## Worked problem: Z-HIT reconstruction of a single RC element near its apex

### Problem

A model interface between a metal film and a plating bath consists of an assumed charge-transfer resistance $R$ = 10 Ω in parallel with an assumed double-layer capacitance $C$ = 50 µF. The series resistance is zero. The phase $\varphi(\omega)$ of the impedance is known at all frequencies, and the modulus is known in the limit $\omega\to0$, where it equals $R$.

1. Derive the local relation that gives the modulus from the phase.
2. Reconstruct $|Z|$ at the apex of the Nyquist semicircle, keeping the integral and the first-derivative term, and find the error.
3. Find how this error varies around the apex.
4. Decide whether the third- and fifth-derivative terms improve the apex value.

**Conventions.** The time factor is $e^{+i\omega t}$ and $Z=|Z|e^{i\varphi}$, so a capacitive phase is negative. The logarithmic frequency is $x=\ln(\omega\tau)$ with $\tau=RC$, and primes denote $d/dx$. Logarithmic errors are reconstructed minus true values of $\ln(|Z|/R)$. An error $\varepsilon$ corresponds to a relative modulus error $e^{\varepsilon}-1$.

### Solution

#### 1. From the phase to the modulus

Let $f(\omega)=\ln[Z(\omega)/Z(0)]$, with $Z(0)$ finite and positive. The premises are that $Z$ is analytic and free of zeros for $\operatorname{Im}\omega\le0$, that $f/\omega\to0$ uniformly at infinity in this half-plane, and that $Z(-\omega)=Z(\omega)^*$ for real $\omega$. The RC element

$$Z=\frac{R}{1+i\omega\tau}$$

satisfies them: its pole lies at $\omega=i/\tau$, it has no finite zero, and $f=-\ln(1+i\omega\tau)$ grows logarithmically.

Integrate $f(\omega)/[\omega(\omega-\omega_0)]$ along the real axis, passing below $\omega_0$, and close the path in the lower half-plane. The point $\omega=0$ is regular because $f(0)=0$, and the large arc contributes nothing. The small semicircle contributes $i\pi f(\omega_0)/\omega_0$, hence

$$f(\omega_0)=\frac{i\omega_0}{\pi}\,\mathrm{P}\!\!\int_{-\infty}^{\infty}\frac{f(\omega)}{\omega(\omega-\omega_0)}\,d\omega .$$

Take the real part and use that $\varphi$ is odd in $\omega$:

$$\ln\frac{|Z(\omega_0)|}{Z(0)}=\frac{2}{\pi}\,\mathrm{P}\!\!\int_0^\infty\frac{\omega_0^2}{\omega_0^2-\omega^2}\,\varphi(\omega)\,\frac{d\omega}{\omega}. \tag{1}$$

With $y=\ln(\omega/\omega_0)$ the kernel is $1/(1-e^{2y})$. It equals a unit step for $y<0$ plus the odd function $-\operatorname{sgn}(y)/(e^{2|y|}-1)$. Therefore

$$\ln\frac{|Z|}{Z(0)}=\frac{2}{\pi}\int_{-\infty}^{x}\varphi\,dx'-\frac{2}{\pi}\int_0^\infty\frac{\varphi(x+y)-\varphi(x-y)}{e^{2y}-1}\,dy. \tag{2}$$

Expand the difference in (2) in odd powers of $y$ and use

$$\int_0^\infty\frac{y^{2k+1}}{e^{2y}-1}\,dy=\frac{(2k+1)!\,\zeta(2k+2)}{2^{2k+2}} .$$

The term of order $2k+1$ is $-c_k\varphi^{(2k+1)}$, with $c_k=\zeta(2k+2)/(4^k\pi)$. Since $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,

$$\ln\frac{|Z|}{Z(0)}\sim\frac{2}{\pi}\int_{-\infty}^{x}\varphi\,dx'-\frac{\pi}{6}\varphi'-\frac{\pi^3}{360}\varphi'''-c_2\varphi^{(5)}-\cdots \tag{3}$$

These are the coefficients of $\cot(\pi s/2)$ in powers of $s$, with $s$ standing for $d/dx$ and $1/s$ for the integral. The sign $\sim$ marks an expansion to be cut at finite order. If the cut follows the $\varphi'$ term and $|\varphi'''|\le M$ everywhere, Taylor's theorem in (2) bounds the error by $c_1M$.

#### 2. The apex value

The time constant is $\tau=RC$ = 10 Ω × 50 µF = 0.500 ms. The apex lies at $\omega\tau=1$, or $x=0$, which is the frequency

$$f_a=\frac{1}{2\pi\tau},$$

equal to 318 Hz. The true modulus there is $R/\sqrt2$ = 7.07 Ω.

The phase and its derivatives are

$$\varphi=-\arctan e^x,\qquad \varphi'=-\tfrac12\operatorname{sech}x,\qquad \varphi'''=-\tfrac12\operatorname{sech}x\,(1-2\operatorname{sech}^2x).$$

At the apex $\varphi'=-\tfrac12$. With $t=e^{x'}$ the integral term becomes

$$-\frac{2}{\pi}\int_0^1\frac{\arctan t}{t}\,dt,$$

which is −0.5831. The derivative term adds $\pi/12$, or 0.2618. The sum is −0.3213, whereas the true value is $-\tfrac12\ln2$, or −0.3466. The logarithmic error is thus 0.0253.

The reconstructed modulus is 7.25 Ω, which is too large by 0.181 Ω or 2.56 %. Because $|\varphi'''|\le\tfrac12$ for all $x$, the bound from part 1 is $c_1/2$ = 0.0431, and the error respects it.

#### 3. The error around the apex

For $a=\omega\tau$, subtracting the true logarithm from the first two terms of (3) gives

$$\varepsilon_1=\frac12\ln(1+a^2)+\frac{\pi}{6}\,\frac{a}{1+a^2}-\frac{2}{\pi}\int_0^a\frac{\arctan t}{t}\,dt. \tag{4}$$

Its derivative with respect to $x=\ln a$ is

$$\varepsilon_1'=\frac12\tanh x-\frac{\pi}{12}\operatorname{sech}x\tanh x-\frac{1}{\pi}\left(2\arctan e^x-\frac{\pi}{2}\right).$$

Each term is odd in $x$, so $\varepsilon_1$ is even: the relative error is the same at $af_a$ and $f_a/a$. The apex is a stationary point with

$$\varepsilon_1''(0)=\frac12-\frac{\pi}{12}-\frac{1}{\pi},$$

equal to −0.0801. This is negative, so the error has a local maximum at the apex. Near it,

$$\varepsilon_1(x)=\varepsilon_1(0)+\tfrac12\varepsilon_1''(0)\,x^2+O(x^4).$$

Equation (4) gives the following values.

| $f/f_a$ | $f$ / Hz | True modulus / Ω | Reconstructed modulus / Ω | Relative error / % |
|---|---|---|---|---|
| 1/4 | 79.6 | 9.701 | 9.657 | −0.455 |
| 1/2 | 159 | 8.944 | 9.042 | 1.09 |
| 1 | 318 | 7.071 | 7.252 | 2.56 |
| 2 | 637 | 4.472 | 4.521 | 1.09 |
| 4 | 1270 | 2.425 | 2.414 | −0.455 |

The error changes sign between $2f_a$ and $4f_a$, and by symmetry between $f_a/4$ and $f_a/2$.

The error peaks at the apex, falls through zero on both sides to a shallow negative minimum, and then returns towards zero. The plot shows the relative modulus error $e^{\varepsilon_1}-1$ from (4) against $f/f_a$ on a logarithmic axis. Since (4) contains only $a=f/f_a$, the curve is the same for every $R$ and $C$.

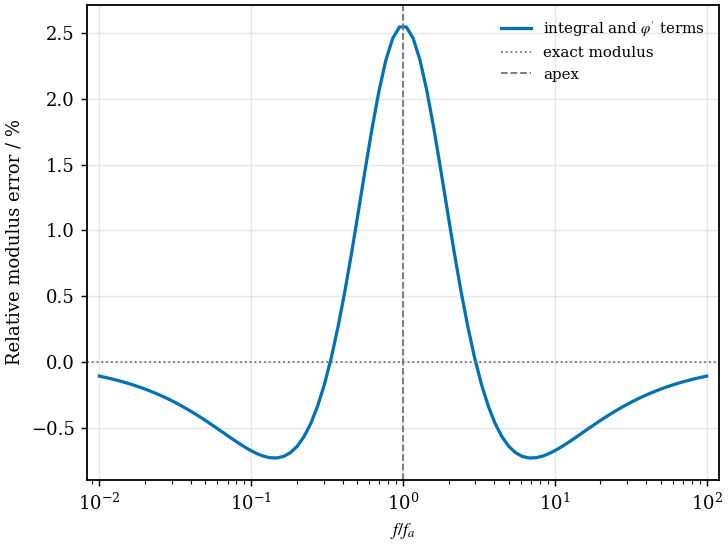

#### 4. Higher derivatives at the apex

At $x=0$ the next odd derivatives are $\varphi'''=\tfrac12$ and $\varphi^{(5)}=-\tfrac52$. Their terms in (3) are $-c_1/2$ = −0.0431 and $+5c_2/2$ = 0.0506.

| Last term kept | Reconstructed modulus / Ω | Logarithmic error | Relative error / % |
|---|---|---|---|
| integral | 5.58 | −0.237 | −21.1 |
| $\varphi'$ | 7.25 | 0.0253 | 2.56 |
| $\varphi'''$ | 6.95 | −0.0178 | −1.77 |
| $\varphi^{(5)}$ | 7.31 | 0.0328 | 3.33 |

The third-derivative term reverses the sign of the error and reduces its magnitude. The fifth-derivative term makes the magnitude larger than it was after the first-derivative term.

The full series diverges at the apex. The function $\varphi'=-\tfrac12\operatorname{sech}x$ has its nearest poles at $x=\pm i\pi/2$, so its Taylor series about $x=0$ has radius $\pi/2<2$. Hence $|\varphi^{(2k+1)}(0)|>(2k)!/2^{2k}$ for infinitely many $k$. Since $c_k>1/(4^k\pi)$, the corresponding terms of (3) exceed $(2k)!/(16^k\pi)$, which grows without bound.

**Result.** For this model element, the integral and first-derivative terms give an apex modulus of 7.25 Ω instead of 7.07 Ω, an error of 2.56 %. By (4), the relative error at the apex is independent of $R$ and $C$.